TWO-BIAS LINEAR FORMULA FOR DIFFRACTION-BASED OVERLAY

1. The target, the signs and the claim

A grating in thin extreme-ultraviolet resist lies on a spin-on glass layer. A second grating with the same period P lies beneath the glass. The lines of both gratings run along y, and x points across them. Let s be the displacement of the upper grating relative to the lower one, positive toward +x and zero when the centres of their lines coincide.

Readout light of wavelength λ falls on the target from above at normal incidence. It is separate from the light that exposed the resist. Two first diffraction orders return: order +1 leans toward +x and order −1 toward −x. Write I₊₁ and I₋₁ for their squared field amplitudes, each divided by the squared amplitude of the incident field. The intensity asymmetry is

A = I₊₁ − I₋₁.

The target has two cells. The layout displaces the upper grating by +d in one and by −d in the other, with d > 0. The overlay error OV adds to both:

s₊ = OV + d,  s₋ = OV − d.

Call the two asymmetries A₊ and A₋. If the asymmetry is proportional to displacement, A = K s with the same K ≠ 0 in both cells, the claim is

OV = d (A₊ + A₋)/(A₊ − A₋).

PREDICT. Why would a single cell not be enough?

ANSWER. One cell gives one equation, A = K s, with two unknowns, K and OV. The second cell adds an equation without adding an unknown.

A pair of made-up readings shows the formula at work. Let d = 20 nm, A₊ = 0.0050 and A₋ = −0.0030. Before reading on, decide the sign of OV.

The sum of the readings is positive and so is their difference, so OV is positive: the upper grating has moved toward +x. The formula gives OV = 5 nm. The difference also yields the sensitivity, K = (A₊ − A₋)/(2d) = 2.00 × 10⁻⁴ per nm.

Two routes to the claim follow. The first adds waves from the two gratings and takes a limit at the end. The second uses a mirror and a straight line, with no formula for the waves.

2. Route one: add the waves, then take the limit

Step 1. Find what a displacement does to a diffraction order.

Let q = 2π/P. A periodic profile f(x) is a sum of terms fₘ exp(imqx), with m an integer. Displace the profile by s, so that f(x) becomes f(x − s).

PREDICT. What happens to the coefficient of order m?

ANSWER. Since exp[imq(x − s)] = exp(−imqs) exp(imqx), the coefficient gains the factor exp(−imqs). Its size is unchanged. Its phase turns one way for m = +1 and the other way for m = −1.

Take each grating to be mirror symmetric about its line centre. Then f₊₁ = f₋₁ before the displacement, and the two first orders differ through the displacement factor alone.

Step 2. Add the two contributions.

Model each grating as a thin sheet that scatters weakly, and keep light that has been scattered into a first order once. With the time factor exp(−iωt) and a common phase removed, the field in order m = ±1 is

Eₘ = U exp(−imqs) + V exp(iβ).

Here U > 0 is the amplitude from the resist grating, V > 0 is the amplitude from the lower grating, and β is the phase by which the lower contribution lags at s = 0.

The glass enters through β. Let its thickness be t and its real refractive index n, and let k₀ = 2π/λ. Light travels down through the glass with vertical wavenumber n k₀. After scattering it has lateral wavenumber ±q, so it travels up with vertical wavenumber

κ = √(n²k₀² − q²).

If the two sheets scatter with equal phase and reflections at the glass surfaces are left out of the model, then

β = (n k₀ + κ) t.

This phase is the same for both first orders, because κ contains q².

Step 3. Form the intensities.

Multiplying Eₘ by its complex conjugate gives

Iₘ = U² + V² + 2UV cos(β + mqs).

PREDICT. Subtract the intensity for m = −1 from that for m = +1. Which terms survive?

ANSWER. The terms U² and V² cancel. The identity cos(a + b) − cos(a − b) = −2 sin a sin b turns the rest into

A = C sin(qs),  C = −4UV sin β.

The constant C holds everything about the stack that this model leaves unknown: both scattering strengths and the phase from the glass. The displacement sits in the other factor. If sin β = 0, the asymmetry vanishes for every s and carries no overlay information, so the route needs sin β ≠ 0.

Step 4. Combine the two cells.

The readings are

A₊ = C sin(q OV + q d),
A₋ = C sin(q OV − q d).

PREDICT. C is unknown. Which two combinations would you form so that a ratio removes it and also separates OV from d?

ANSWER. Form the sum and the difference. The addition formulas for the sine give

(A₊ + A₋)/2 = C sin(q OV) cos(q d),
(A₊ − A₋)/2 = C cos(q OV) sin(q d).

Let d and |OV| both be smaller than P/4. Then the cosines are positive and sin(q d) is positive, so the division is allowed:

ρ = (A₊ + A₋)/(A₊ − A₋) = tan(q OV)/tan(q d).

The constant C has gone before any small-displacement step. Within this wave model the overlay is therefore

OV = (1/q) arctan[ρ tan(q d)].

Step 5. Take the limit of small displacements.

Hold the ratio r = OV/d fixed and let y = q d tend to zero. Then

ρ = tan(r y)/tan y → r = OV/d.

To leading order in the displacements divided by the period, this reads

OV = d (A₊ + A₋)/(A₊ − A₋).

In the same limit A = C sin(qs) becomes A = K s with K = qC = −4qUV sin β. This is the linear law in the claim, and it shows that K may have either sign. The sign does not matter to the result, since K cancels.

Step 6. Find the next term.

PREDICT. For 0 < OV < d, does the linear formula return a value above or below the OV of the wave model?

ANSWER. Write the linear estimate as d ρ and arrange it as

d ρ = OV × [tan(q OV)/(q OV)] / [tan(q d)/(q d)].

The function (tan z)/z has the derivative (2z − sin 2z)/(2z² cos² z). This is positive for 0 < z < π/2, because sin 2z < 2z there. The upper bracket is therefore smaller than the lower one, and the estimate lies below OV. Expanding both brackets with tan z = z + z³/3 + … gives

d ρ = OV [1 + q²(OV² − d²)/3 + …].

The correction vanishes at OV = ±d. There one cell has zero displacement and zero asymmetry, so ρ = ±1.

3. A model stack to test the first route

Take a model stack with these assumed parameters: period P = 800 nm, readout wavelength λ = 600 nm, glass index n = 1.45, and scattered amplitudes U = 0.05 and V = 0.1 as fractions of the incident amplitude. Assume a true overlay OV = 3 nm and keep d = 20 nm. Since λ < P, we have q < k₀, and both first orders travel out into the air.

PREDICT. Change the glass thickness. Which of these change: K, the two readings, the overlay estimate?

ANSWER. The phase β changes, and K and both readings change with it. The ratio ρ does not contain β, so the estimate stays. The wave model gives, for two assumed thicknesses:

Glass thickness 30 nm
K = −1.18 × 10⁻⁴ per nm
A₊ = −0.00269
A₋ = 0.00199
linear estimate = 2.976 nm

Glass thickness 40 nm
K = −1.42 × 10⁻⁴ per nm
A₊ = −0.00325
A₋ = 0.00240
linear estimate = 2.976 nm

The linear estimate differs from the assumed overlay by −0.0242 nm. The correction term in Step 6 predicts −0.0241 nm. The arctangent form, fed with the same readings, returns 3.000 nm. These values belong to the model stack.

4. Route two: a mirror and a straight line

Set the wave formula aside. This route starts again from the geometry of the target and treats A as an unknown smooth function of s.

Step 1. Reflect the target.

Reflect everything in the vertical plane through the centre of a line of the lower grating, so that x becomes −x. Let both gratings have mirror-symmetric profiles, and let the layers between them be uniform and unchanged by the reflection. Let the light arrive at normal incidence with its electric field along or across the lines. The reflection then changes the incident field by at most an overall sign, which leaves intensities alone in linear optics.

PREDICT. What has the reflection done to s, and what has it done to the two first orders?

ANSWER. The lower grating maps onto itself. The upper grating moves from s to −s. The order that leaned toward +x now leans toward −x. Hence

I₊₁(−s) = I₋₁(s),  I₋₁(−s) = I₊₁(s).

Subtracting the second equation from the first gives

A(−s) = −A(s).

The asymmetry is an odd function of displacement. The argument did not count scattering events, so it covers light that passes between the gratings any number of times.

Step 2. Turn oddness into a linear law.

Setting s = 0 in A(−s) = −A(s) gives A(0) = 0. Differentiating the relation twice gives A″(−s) = −A″(s), hence A″(0) = 0. If A has three derivatives near zero, Taylor's theorem leaves

A(s) = K s + A‴(ξ) s³/6,  K = A′(0),

with ξ between 0 and s. The constant and quadratic terms are absent by symmetry. Take K ≠ 0 and displacements small enough to drop the cubic term. Then A = K s, with K unknown.

Step 3. Plot asymmetry against programmed bias.

Imagine a row of cells with different programmed biases b, all with the same overlay error. The displacement in each is OV + b, so

A(b) = K (OV + b).

This is a straight line in b.

PREDICT. Where does the line cross zero, and what does that cell look like?

ANSWER. It crosses at b = −OV. In that cell the programmed bias cancels the overlay error, and the line centres of the two gratings coincide. Finding OV now means finding a zero crossing, and no value of K is needed to define it.

Step 4. Draw the line from two points.

The two real cells supply the points (+d, A₊) and (−d, A₋). Halfway between them, at b = 0, the line has the height (A₊ + A₋)/2. Its slope is (A₊ − A₋)/(2d). The line is therefore

A(b) = (A₊ + A₋)/2 + b (A₊ − A₋)/(2d).

PREDICT. Set A(b) = 0 and solve for b. Watch the sign when you convert b into OV.

ANSWER. The crossing lies at

b₀ = −d (A₊ + A₋)/(A₊ − A₋).

Since b₀ = −OV,

OV = d (A₊ + A₋)/(A₊ − A₋).

This is the claim again. The division is allowed because the slope equals K, which is not zero, and d > 0. For the made-up readings in section 1 the crossing lies at b₀ = −5 nm, so the overlay is 5 nm, as before.

Glass of 30 nm and glass of 40 nm give lines of different slope that cross zero at the same bias. Each line is drawn through the two readings of the model stack in section 3, with d = 20 nm, an assumed overlay of 3 nm and all other stack parameters unchanged. The thickness changes K and both readings, but the crossing stays close to b = −OV.

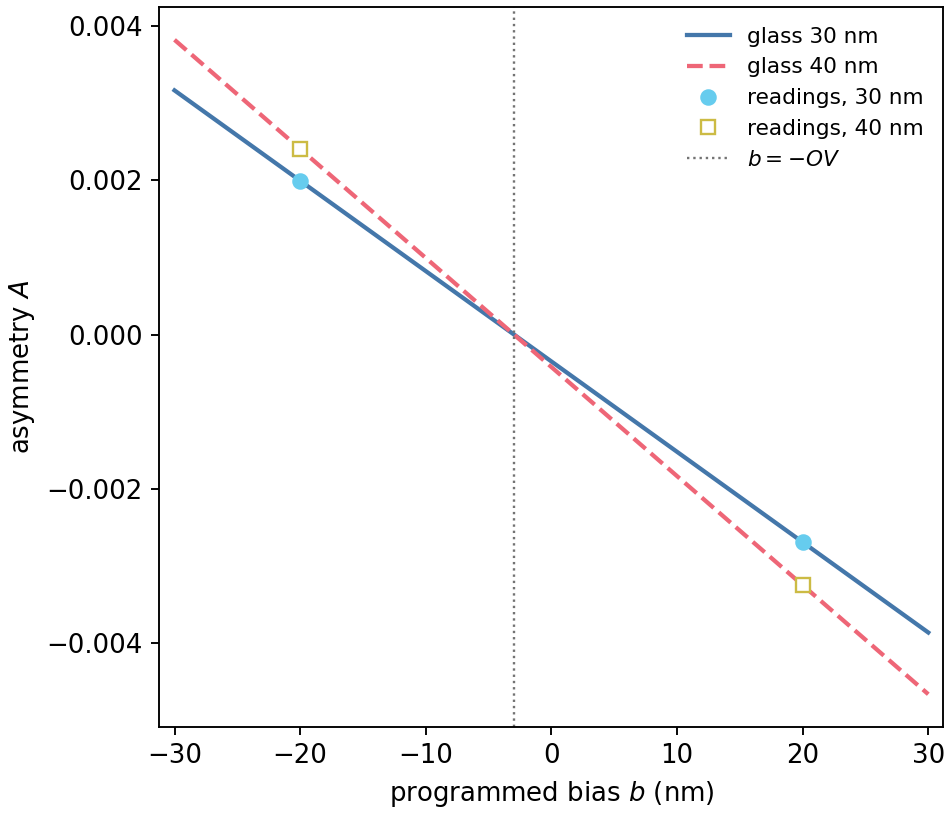

Step 5. Let the two routes check each other.

Restore the cubic term as A = K (s + g s³), with g constant. Half the sum and half the difference of the two readings become

(A₊ + A₋)/2 = K OV [1 + g(OV² + 3d²)],
(A₊ − A₋)/2 = K d [1 + g(d² + 3 OV²)].

To first order in g, the linear formula then returns

OV [1 + 2(d² − OV²)g].

PREDICT. Which g belongs to the wave model of route one?

ANSWER. The expansion C sin(qs) = Cq (s − q²s³/6 + …) gives g = −q²/6. Inserting it gives OV [1 + q²(OV² − d²)/3], which agrees with Step 6 of route one.

5. What noise says about the bias

Suppose the readings carry independent random errors with the same standard deviation σ, small compared with |A₊ − A₋|.

PREDICT. At OV = 0, does a larger d reduce the random error of the overlay?

ANSWER. Differentiate the formula with respect to each reading and insert the linear law:

∂OV/∂A₊ = (d − OV)/(2Kd),
∂OV/∂A₋ = (d + OV)/(2Kd).

Adding the squares, multiplying by σ² and taking the root gives

σ(OV) = [σ/(√2 |K|)] √(1 + OV²/d²).

At OV = 0 the bias drops out, so a larger d brings no gain there. At nonzero OV a larger d lowers the last factor toward 1. The curvature error 2 OV (d² − OV²)g meanwhile grows in size with d once d > |OV|.

6. What each route assumes

Both routes share four premises. The two cells have the same overlay error. They have the same sensitivity, and it is not zero. The programmed biases are +d and −d, with d known. The displacements are small enough for the linear law.

Route one also assumes:
– two thin, mirror-symmetric gratings of equal period, treated as endless;
– weak scattering, with one scattering event into each first order;
– normal incidence and a scalar field;
– sin β ≠ 0, and both d and |OV| below P/4.
The particular formula for β is needed for the model values in section 3, not for the cancellation. In return for its detailed premises, this route gives the arctangent form, which needs no small-displacement step.

Route two also assumes:
– mirror symmetry of each grating, of the layers and of the illumination;
– linear optics, and equal detection of the two first orders;
– an asymmetry with three derivatives near s = 0 and a nonzero first derivative there.
It needs neither weak scattering nor thin gratings. In return for its broader premises, it leaves the cubic coefficient g undetermined.

Two final stops show what happens when a premise is broken.

PREDICT. Suppose that a tilted line profile breaks the mirror symmetry and that its only effect is to add the same constant a to both readings. Does a cancel?

ANSWER. It cancels in the difference but adds 2a to the sum. The formula returns OV + a/K. With the K found from the made-up readings and an assumed a = 0.0001, the shift is 0.500 nm. A common additive error survives, whereas a common factor cancels.

PREDICT. The glass is slightly thicker under the plus cell, so the sensitivities are K₊ = K(1 + ε) and K₋ = K(1 − ε). What does the formula return when the true overlay is zero?

ANSWER. For general OV, inserting the two sensitivities gives

d (OV + εd)/(d + ε OV).

At OV = 0 this is εd. In the model stack, take a glass thickness of 40 nm under the minus cell and an assumed excess of 1 nm under the plus cell. Then ε = 0.00645, and the formula reports an overlay of 0.129 nm where there is none. The cancellation rests on equal sensitivity in the two cells, not on a known one.